# Shrinkage estimate of the linewidth offset of a rare product

## Problem

A foundry exposes many products at gate lithography. A new product has run in few lots, and the controller must choose its exposure dose from those lots and from what is known of the product family.

For lot $i$ of the new product, let $y_i$ be the lot-mean gate linewidth minus its target, and let $u_i$ be the fractional dose change from a fixed reference dose. The model is

$$y_i=\theta-k\,u_i+\varepsilon_i ,\qquad k>0 .$$

Here $\theta$ is the product offset: the mean deviation from target that the product would show at the reference dose. A positive $\theta$ means lines that are too wide, and a positive $u_i$ narrows them.

**Premises**

1. The offsets of the products in the family are normally distributed, $\theta\sim N(\mu,\tau^2)$, with known family mean $\mu$ and known $\tau>0$. The new product is a random draw from this family.
2. The run errors $\varepsilon_i\sim N(0,\sigma^2)$ are independent of each other and of $\theta$, with known $\sigma>0$.
3. The slope $k$ is known. The dose $u_1$ is fixed before any lot of the product is run, and each later $u_i$ is a function of the earlier readings $y_1,\dots,y_{i-1}$.
4. An estimate $a$ of $\theta$ is judged by its mean squared error $E[(a-\theta)^2]$, averaged over both the family and the run errors.

**Tasks**

- (a) Remove the dose from the data and show that the lots enter through their average. (3 marks)
- (b) Find the distribution of $\theta$ given $n\ge 1$ lots, with its mean and variance. (5 marks)
- (c) Prove that the mean found in (b) is the best estimate. (3 marks)
- (d) Find the error for an arbitrary weight on the product's own average, and the error for one fixed product. (4 marks)
- (e) Find the dose for the next lot and a lot-by-lot update. (4 marks)
- (f) Evaluate the result for the second lot of a new product. (3 marks)

## Solution

### (a) Corrected readings and their average

Add the known dose effect back to each reading:

$$x_i=y_i+k\,u_i=\theta+\varepsilon_i .$$

The right-hand side contains no dose. Given $\theta$, the $x_i$ are therefore independent with distribution $N(\theta,\sigma^2)$, even though feedback makes the later doses depend on the earlier readings.

Nothing is lost by the correction. From $x_1$ and the fixed $u_1$ one recovers $y_1$; this gives $u_2$, then $y_2$ from $x_2$, and so on. Conditioning on the $x_i$ is thus the same as conditioning on the $y_i$.

The likelihood of the corrected readings is

$$p(x_1,\dots,x_n\mid\theta)=(2\pi\sigma^2)^{-n/2}\exp\!\left[-\frac{1}{2\sigma^2}\sum_{i=1}^{n}(x_i-\theta)^2\right].$$

Let $\bar x=\frac1n\sum_i x_i$ and write $x_i-\theta=(x_i-\bar x)+(\bar x-\theta)$. On squaring and summing, the cross term is $2(\bar x-\theta)\sum_i(x_i-\bar x)$. It vanishes because deviations from an average sum to zero. Hence

$$\sum_{i=1}^{n}(x_i-\theta)^2=\sum_{i=1}^{n}(x_i-\bar x)^2+n(\bar x-\theta)^2 .$$

The first sum on the right does not contain $\theta$. As a function of $\theta$, the likelihood is therefore proportional to

$$\exp\!\left[-\frac{n(\bar x-\theta)^2}{2\sigma^2}\right],$$

and the data enter the inference through $n$ and $\bar x$.

### (b) Distribution of the offset given the data

By Bayes' theorem the posterior density is proportional to the prior density times the likelihood:

$$p(\theta\mid x_1,\dots,x_n)\propto e^{-Q/2},\qquad Q=\frac{(\theta-\mu)^2}{\tau^2}+\frac{n(\theta-\bar x)^2}{\sigma^2}.$$

Set $A=1/\tau^2$ and $B=n/\sigma^2$, the precisions of the family information and of the product's own average. Expanding gives

$$Q=(A+B)\theta^2-2(A\mu+B\bar x)\theta+A\mu^2+B\bar x^2 .$$

Define

$$m_n=\frac{A\mu+B\bar x}{A+B}.$$

Completing the square leaves the remainder

$$A\mu^2+B\bar x^2-\frac{(A\mu+B\bar x)^2}{A+B}=\frac{AB}{A+B}(\bar x-\mu)^2 ,$$

so that

$$Q=(A+B)(\theta-m_n)^2+\frac{(\bar x-\mu)^2}{\tau^2+\sigma^2/n}.$$

The last term is free of $\theta$ and is absorbed by the normalisation. What remains is a normal density with mean $m_n$ and variance $V_n=1/(A+B)$. Inserting $A$ and $B$,

$$V_n=\frac{1}{1/\tau^2+n/\sigma^2}=\frac{\tau^2\sigma^2}{n\tau^2+\sigma^2}.$$

The weight of the product's own average is

$$w_n=\frac{B}{A+B}=\frac{n/\sigma^2}{1/\tau^2+n/\sigma^2}=\frac{n}{n+\sigma^2/\tau^2},$$

where the last step multiplies numerator and denominator by $\sigma^2$. The family mean carries the remaining weight $1-w_n=A/(A+B)$, and therefore

$$\boxed{\,m_n=\mu+w_n(\bar x-\mu),\qquad w_n=\frac{n}{n+\sigma^2/\tau^2},\qquad V_n=\frac{\tau^2\sigma^2}{n\tau^2+\sigma^2}\,}$$

Since $0<w_n<1$, the estimate lies between $\mu$ and $\bar x$ whenever these differ: the product's average is shrunk toward the family mean. An equivalent form is

$$m_n=\frac{n\bar x+(\sigma^2/\tau^2)\,\mu}{n+\sigma^2/\tau^2},$$

so the family information counts as much as $\sigma^2/\tau^2$ additional lots whose average equals $\mu$.

Two further forms of the variance follow by substitution:

$$V_n=(1-w_n)\tau^2=w_n\frac{\sigma^2}{n}.$$

They show that $V_n$ is smaller than the family variance $\tau^2$ and smaller than the variance $\sigma^2/n$ of the product's own average.

### (c) Proof that the estimate is best

Let $a$ be any function of the data. Given the data, $a$ and $m_n$ are constants, while $\theta$ has mean $m_n$ and variance $V_n$. Write $a-\theta=(a-m_n)-(\theta-m_n)$. The cross term has conditional mean zero, so

$$E[(a-\theta)^2\mid x_1,\dots,x_n]=V_n+(a-m_n)^2 .$$

The variance $V_n$ does not depend on the readings. Averaging over them gives

$$E[(a-\theta)^2]=V_n+E[(a-m_n)^2]\ \ge\ V_n .$$

Equality requires $E[(a-m_n)^2]=0$, which means $a=m_n$ with probability one. Under premises 1 to 4, the shrinkage estimate is thus the unique best estimate, up to events of probability zero, and its mean squared error is $V_n$.

### (d) Error for another weight and for a fixed product

**Arbitrary weight.** Consider $a_g=\mu+g(\bar x-\mu)$ with a constant weight $g$. Its error is

$$a_g-\theta=g(\bar x-\theta)-(1-g)(\theta-\mu).$$

The first bracket is the average run error, with mean zero and variance $\sigma^2/n$. The second has mean zero and variance $\tau^2$. The two are independent, so the mean squared error is

$$R(g)=g^2\frac{\sigma^2}{n}+(1-g)^2\tau^2 .$$

This is a quadratic in $g$ with leading coefficient $\tau^2+\sigma^2/n$. Its derivative vanishes at

$$g=\frac{\tau^2}{\tau^2+\sigma^2/n}=w_n ,$$

and its value there is $V_n$. Hence

$$R(g)=V_n+\left(\tau^2+\frac{\sigma^2}{n}\right)(g-w_n)^2 .$$

The choice $g=0$ ignores the product's lots and has error $R(0)=\tau^2$. The choice $g=1$ ignores the family and has error $R(1)=\sigma^2/n$.

The calculation of $R(g)$ used means, variances and the absence of correlation. The weight $w_n$ therefore remains the best one among the estimates $a_g$ when the normal distributions are replaced by others with the same means and variances, provided that the run errors are uncorrelated with each other and with $\theta$.

**Fixed product.** Now hold $\theta$ fixed and average over the run errors alone. The shrinkage estimate has the bias

$$E[m_n\mid\theta]-\theta=-(1-w_n)(\theta-\mu),$$

and its mean squared error is

$$E[(m_n-\theta)^2\mid\theta]=w_n^2\frac{\sigma^2}{n}+(1-w_n)^2(\theta-\mu)^2 .$$

This is smaller than the error $\sigma^2/n$ of the product's own average if and only if

$$(\theta-\mu)^2<\frac{1-w_n^2}{(1-w_n)^2}\,\frac{\sigma^2}{n}=\frac{1+w_n}{1-w_n}\,\frac{\sigma^2}{n}.$$

From $w_n/(1-w_n)=n\tau^2/\sigma^2$ follows $(1+w_n)/(1-w_n)=1+2n\tau^2/\sigma^2$, and the condition becomes

$$(\theta-\mu)^2<2\tau^2+\frac{\sigma^2}{n}.$$

The optimality in (c) is thus an optimality on average over the family. For a product whose offset lies farther from the family mean than this bound, the product's own average has the smaller mean squared error.

### (e) Dose for the next lot and recursive update

**Dose.** Before lot $n+1$ its deviation from target is $y_{n+1}=\theta-k\,u_{n+1}+\varepsilon_{n+1}$. The new run error is independent of $\theta$ and of the earlier readings. Given those readings, $y_{n+1}$ has mean $m_n-k\,u_{n+1}$ and variance $V_n+\sigma^2$, so

$$E[y_{n+1}^2\mid x_1,\dots,x_n]=(m_n-k\,u_{n+1})^2+V_n+\sigma^2 .$$

The dose can change the first term alone. The expected squared deviation of the next lot is smallest for

$$u_{n+1}=\frac{m_n}{k},$$

and its smallest value is $V_n+\sigma^2$. Before the first lot the same argument holds with $m_0=\mu$ and $V_0=\tau^2$, which gives $u_1=\mu/k$.

**Update.** After $n$ lots the offset has the distribution $N(m_n,V_n)$, and given $\theta$ the reading $x_{n+1}$ is independent of the earlier ones. Part (b) therefore applies to a single new lot, with $\mu$ replaced by $m_n$ and $\tau^2$ by $V_n$:

$$m_{n+1}=m_n+K_{n+1}(x_{n+1}-m_n),\qquad K_{n+1}=\frac{1}{1+\sigma^2/V_n}.$$

Since $\sigma^2/V_n=n+\sigma^2/\tau^2$, the gain is

$$K_{n+1}=\frac{1}{n+1+\sigma^2/\tau^2}.$$

It falls with every lot of the product. If lot $n+1$ was exposed at the dose $u_{n+1}=m_n/k$, then $x_{n+1}-m_n=y_{n+1}$, and the update takes the form

$$m_{n+1}=m_n+K_{n+1}\,y_{n+1}.$$

The controller multiplies the measured deviation from target by the current gain and adds the product to the stored offset.

### (f) Second lot of a new product at gate lithography

Take a model process with an assumed family mean $\mu$ = 3.0 nm, an assumed spread between products $\tau$ = 1.0 nm, an assumed run noise $\sigma$ = 1.2 nm and an assumed dose slope $k$ = 80 nm per unit fractional dose change. The results below belong to this model.

**First lot.** With no reading of the product available, the dose change is $u_1=\mu/k$ = 3.75 %. The lot is then measured at $y_1$ = 2.2 nm above target. The corrected reading is $x_1=y_1+k\,u_1$ = 5.20 nm.

**Estimate.** One lot is available for setting the second, so $n=1$. The family information counts as $\sigma^2/\tau^2$ = 1.44 lots, and the weight of the product's own reading is

$$w_1=\frac{1}{1+\sigma^2/\tau^2},$$

which equals 0.410. The estimated offset is $m_1=\mu+w_1(x_1-\mu)$ = 3.90 nm. Its posterior variance is $V_1$ = 0.590 nm², a standard deviation of 0.768 nm. This is below both $\tau$ and $\sigma$, as (b) requires.

The shrinkage estimate has a smaller root-mean-square error, averaged over the family, than either the product's own average or the family mean, whatever the number of lots $n$. The errors are plotted against $n$ with $\tau$ = 1.0 nm and $\sigma$ = 1.2 nm held fixed; the curves are drawn through whole values of $n$, which alone have a meaning. The advantage over the own average is largest after the first lot and fades as lots accumulate, while the advantage over the family mean grows.

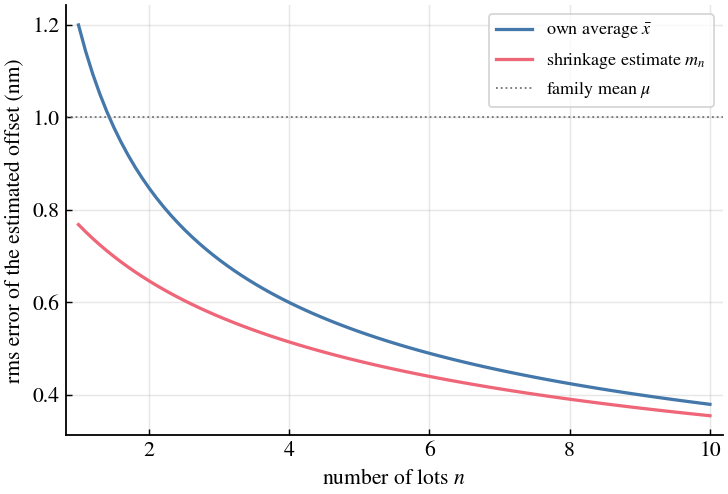

**Dose for the second lot.** The dose change from the reference is $u_2=m_1/k$ = 4.88 %.

For any dose change $u_2$, the root-mean-square deviation expected for the second lot, given the first reading, is $\sqrt{(m_1-k\,u_2)^2+V_1+\sigma^2}$. Three choices compare as follows.

| Offset used for the dose | Offset (nm) | Dose change (%) | Expected rms deviation (nm) |
|---|---|---|---|
| Family mean $\mu$ | 3.0 | 3.75 | 1.69 |
| Shrinkage estimate $m_1$ | 3.90 | 4.88 | 1.42 |
| Own reading $x_1$ | 5.20 | 6.50 | 1.93 |

The shrinkage estimate gives the smallest expected deviation. Because the run noise exceeds the spread between products in this model, the weight $w_1$ is below one half, and correcting for the full first reading is expected to serve the second lot worse than leaving the dose at the family value.